PEROXIDE CONCENTRATION OF MAXIMUM STATIC ETCH RATE

1. Quantities and conventions

A copper surface lies in a slurry that contains hydrogen peroxide and citric acid. No pad touches the surface and no abrasive rubs it, so copper is lost by chemical action alone. This loss is the static etch.

c: peroxide concentration, as percent of slurry mass, c > 0.
r: copper thickness lost per unit time, averaged over the surface. Loss counts as positive.
q: fraction of the surface covered by passive film, 0 ≤ q ≤ 1.
1 − q: film-free fraction.
k: rate constant of oxidative loss on film-free surface. Unit: thickness per time per concentration.
K: passivation constant. Unit: concentration to the power −n.
n: passivation exponent, a pure number.

A star marks values at the maximum of r. The logarithm ln is natural. Logarithmic derivatives are taken with respect to the numerical value of c in a fixed unit; a change of unit leaves them unaltered.

2. Premises

P1. The peroxide concentration at the surface equals that in the bulk and stays constant during the etch.

P2. Temperature, pH and citric acid content are fixed. The rate constants then depend neither on c nor on q.

P3. On film-free surface, copper is oxidised and carried away at the rate k c per unit of film-free area.

P4. Covered surface loses no copper. When the film opens, the copper below stays in place. Section 10 replaces this premise by a finite loss.

P5. Film forms on film-free surface with frequency a cⁿ and opens with frequency b. Both a and b are positive, and n > 1.

P6. The etch rate is taken at steady coverage.

Premises P3 and P5 set up the competition. Peroxide drives the loss in proportion to c, and it also closes the surface with the higher power cⁿ.

3. Steady coverage

Film forms on the fraction 1 − q and opens on the fraction q. The balance of covered area is

dq/dt = a cⁿ (1 − q) − b q.

At steady state the left side is zero:

a cⁿ (1 − q) = b q.

Divide by b and define K = a/b:

K cⁿ (1 − q) = q.

Collect the terms in q:

K cⁿ = q (1 + K cⁿ).

Hence

q = K cⁿ / (1 + K cⁿ).   (1)

The steady value is unique, because the balance is linear in q. It is also reached from any start. Write λ = a cⁿ + b and let q_s be the value (1). The balance becomes

dq/dt = −λ (q − q_s),

with the solution

q(t) = q_s + [q(0) − q_s] exp(−λt).

Since λ > 0, the deviation from q_s decays to zero.

4. Why the steady rate is the long-time etch rate

Let the surface start film-free, q(0) = 0. Then q(t) = q_s [1 − exp(−λt)]. By P3 and P4 the depth lost up to time t is the integral of k c (1 − q):

h(t) = k c ∫₀ᵗ {1 − q_s [1 − exp(−λu)]} du.

The constant part of the integrand is 1 − q_s. The exponential part integrates to q_s [1 − exp(−λt)]/λ. Therefore

h(t) = k c (1 − q_s) t + k c q_s [1 − exp(−λt)]/λ.   (2)

The second term is positive for t > 0 and stays below k c q_s/λ. Divided by t, it tends to zero as t grows. So h(t)/t tends to k c (1 − q_s), which is the rate under P6.

5. Etch rate as a function of concentration

From (1), the film-free fraction is

1 − q = (1 + K cⁿ − K cⁿ)/(1 + K cⁿ) = 1/(1 + K cⁿ).

Multiply by the rate on film-free surface:

r(c) = k c (1 − q) = k c / (1 + K cⁿ).   (3)

Two limits follow.

Low concentration: as c → 0, the ratio r/(k c) = 1/(1 + K cⁿ) tends to 1. The rate starts from zero in proportion to c.

High concentration: divide numerator and denominator of (3) by K cⁿ. This gives

r = (k/K) c¹⁻ⁿ / [1 + 1/(K cⁿ)].

The bracket tends to 1. Since n > 1, the factor c¹⁻ⁿ tends to zero, and so does r.

The function r is continuous and positive for c > 0 and tends to zero at both ends. It therefore has a maximum at some finite positive c.

6. Position of the maximum

Apply the quotient rule to (3). The numerator k c has the derivative k. The denominator 1 + K cⁿ has the derivative n K cⁿ⁻¹. Thus

dr/dc = [k (1 + K cⁿ) − k c · n K cⁿ⁻¹] / (1 + K cⁿ)².

Since c · cⁿ⁻¹ = cⁿ, the numerator is k (1 + K cⁿ − n K cⁿ), and

dr/dc = k [1 − (n − 1) K cⁿ] / (1 + K cⁿ)².   (4)

The factor k and the squared denominator are positive, so the sign of the slope is that of the bracket. For n > 1 the bracket falls strictly from 1 at c → 0 to −∞ at c → ∞. It has one zero:

(n − 1) K c*ⁿ = 1.

Solve for the positive root:

c* = [K (n − 1)]^(−1/n).   (5)

The slope is positive below c* and negative above it. Hence c* is the unique global maximum on c > 0, and no second-derivative test is needed.

A consequence for a limited range: if the concentration may not exceed some c_max < c*, then r rises over the whole permitted range and is largest at c_max.

7. Coverage and rate at the maximum

The stationary condition gives K c*ⁿ = 1/(n − 1). Then

1 + K c*ⁿ = 1 + 1/(n − 1) = n/(n − 1).

Insert both into (1):

q* = [1/(n − 1)] · [(n − 1)/n] = 1/n.   (6)

Insert the denominator into (3):

r* = k c* (n − 1)/n.   (7)

The factor (n − 1)/n is the film-free fraction 1 − q*. With (5), the rate can be written in the constants alone:

r* = (k/n) (n − 1)^(1 − 1/n) K^(−1/n).

Unit check: K^(−1/n) has the unit of concentration. Multiplied by k, it gives thickness per time.

The same condition follows from relative changes. Take the logarithm of (3):

ln r = ln k + ln c − ln(1 + K cⁿ).

Differentiate with respect to ln c:

d ln r / d ln c = 1 − n K cⁿ/(1 + K cⁿ) = 1 − n q.   (8)

The term 1 is the relative gain in oxidation. The term n q is the relative loss of film-free area. They balance at q = 1/n, in agreement with (6). The coverage at the peak thus depends on n, but not on k or K.

Half coverage, q = 1/2, requires K cⁿ = 1, so it occurs at c_h = K^(−1/n). Equation (5) then reads

c* = c_h (n − 1)^(−1/n).

For 1 < n < 2 the peak lies above c_h. For n = 2 it coincides with c_h. For n > 2 it lies below.

8. Role of the condition n > 1

Equation (4) holds for any positive n. Two cases lie outside P5.

n = 1: the bracket equals 1, so dr/dc = k/(1 + K c)² > 0. The rate rises towards k/K and has no maximum at finite c.

0 < n < 1: the bracket is 1 + (1 − n) K cⁿ > 0. The rate again rises for every c > 0.

Within rate law (3), a maximum at finite concentration therefore requires n > 1. Film formation must be of higher order in peroxide than oxidative loss.

9. Shape of the peak and determination of the constants

Reduced form. Put x = c/c*. From (5), K cⁿ = xⁿ/(n − 1). Equation (3) becomes

r = k c* x (n − 1)/(n − 1 + xⁿ).

Divide by (7):

r/r* = n x/(n − 1 + xⁿ).   (9)

Once c and r are measured in units of c* and r*, the curve depends on n alone.

Curvature. Let u = ln x. By (8), the first derivative of ln r with respect to u is 1 − n q. From (1), dq/du = n q (1 − q). The second derivative is therefore −n² q (1 − q). At q = 1/n it equals

−n² · (1/n) · (n − 1)/n = −(n − 1).

At the peak r/r* = 1, x = 1 and the first derivative vanishes, so r/r* has the same second derivative with respect to x. To second order in x − 1,

r/r* = 1 − (n − 1)(x − 1)²/2.

The term linear in x − 1 is absent. A small relative error in c thus lowers the rate in second order.

The case n = 2. Equation (9) becomes

r/r* = 2x/(1 + x²).   (10)

Replace x by 1/x and multiply numerator and denominator by x². The expression is unchanged. Two concentrations c₁ and c₂ with c₁ c₂ = c*² therefore give the same rate.

To find the pair for a chosen fraction f = r/r*, with 0 < f < 1, write (10) as f x² − 2x + f = 0. The roots are

x = [1 ± √(1 − f²)]/f.

Their product is 1, as the symmetry demands. Their coverages add to 1: for n = 2, q = x²/(1 + x²), and replacing x by 1/x gives 1/(1 + x²) = 1 − q. Equal etch rates on the two sides of the peak therefore belong to different surface states.

Linear plot. Divide c by (3):

c/r = 1/k + (K/k) cⁿ.   (11)

For known n, c/r is a straight line in cⁿ. Let A be its intercept and B its slope. Then

k = 1/A,   K = B/A,   c* = {A/[B (n − 1)]}^(1/n).

Two rates r₁ and r₂ at different concentrations c₁ and c₂ suffice:

B = (c₂/r₂ − c₁/r₁)/(c₂ⁿ − c₁ⁿ),   A = c₁/r₁ − B c₁ⁿ.

If the peak itself is known, (5) and (7) invert to

K = 1/[(n − 1) c*ⁿ],   k = n r*/[(n − 1) c*].

Response to the constants. At fixed n, (5) and (7) give

d ln c*/d ln K = −1/n,   d ln r*/d ln K = −1/n,   d ln r*/d ln k = 1.

The position c* does not depend on k. With K = a/b, c* is proportional to (b/a)^(1/n). If a change in citric acid content raises the opening frequency b and leaves a, k and n unchanged, the peak moves to higher peroxide concentration. Its height then grows by the same factor.

10. Extension for n = 2: copper loss through the film

Replace P4 by a loss rate s ≥ 0 per unit of covered area, with s independent of c. The other premises stay. The total rate is

r_s = k c (1 − q) + s q = (k c + s K c²)/(1 + K c²).

Write σ = s/k, which has the unit of concentration. The quotient rule gives the numerator

(k + 2sKc)(1 + K c²) − (k c + s K c²) 2Kc.

The terms 2sK²c³ cancel. What remains is k + 2sKc − kKc², so

dr_s/dc = k (1 + 2σKc − Kc²)/(1 + K c²)².   (12)

Set the bracket to zero and divide by −K:

c² − 2σc − 1/K = 0.

The product of the roots is −1/K < 0, so one root is positive:

c_m = σ + √(σ² + 1/K).   (13)

The bracket in (12) is positive between 0 and c_m and negative beyond. Hence c_m is the unique maximum.

For its height, use the stationary condition in the form K c_m² = 1 + 2σKc_m. The denominator of r_s is then

1 + K c_m² = 2 + 2σKc_m = 2 (1 + σKc_m).

The numerator is k c_m (1 + σKc_m). The common factor cancels:

r_m = k c_m/2.   (14)

For s = 0, (13) and (14) return c* = K^(−1/2) and r* = k c*/2, which are (5) and (7) at n = 2. For s > 0, (13) gives c_m > c*, so loss through the film moves the peak to higher concentration and raises it.

11. Numerical illustration: citric acid slurry with n = 2

Take a model citric acid slurry with the given fitted exponent n = 2. The passivation constant is assumed to be K = 0.2 per (percent by mass)². The rate constant is assumed to be k = 0.8 nm/s per percent by mass. Premises P1 to P6 apply, with no loss through the film. The numbers below belong to this model.

Position, from (5) with n − 1 = 1:

c* = K^(−1/2) = 2.24 percent by mass.

Coverage, from (1) at c = c*:

q* = 0.500, which equals 1/n.

Maximum rate, from (7):

r* = k c*/2 = 0.894 nm/s.

At steady coverage throughout, an immersion of 60 s at this concentration removes r* t = 53.7 nm of copper.

Compare two concentrations, one on each side of the peak:

c = 1 percent by mass: q = 0.167, r = 0.667 nm/s.
c = 5 percent by mass: q = 0.833, r = 0.667 nm/s.

The plot below shows the rate (3) against peroxide concentration, with n = 2, K = 0.2 per (percent by mass)² and k = 0.8 nm/s per percent by mass held fixed. The rate rises steeply to its maximum at c* and falls more slowly beyond it. The two compared concentrations lie at equal height on opposite sides of the peak.

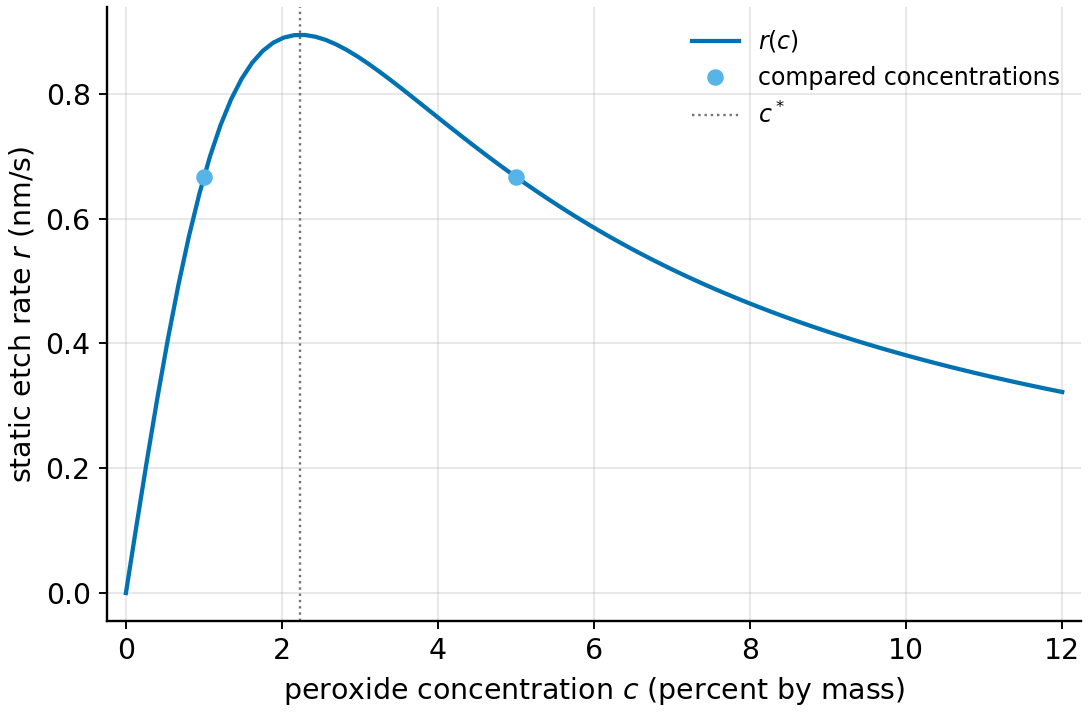

The product of the two concentrations equals c*², so by (10) their rates agree. Both rates lie below r*. On the low side the surface is mostly film-free, and the rate is limited by the low peroxide concentration. On the high side it is limited by the small film-free area. The peroxide concentration of maximum static etch rate in this model slurry is 2.24 percent by mass.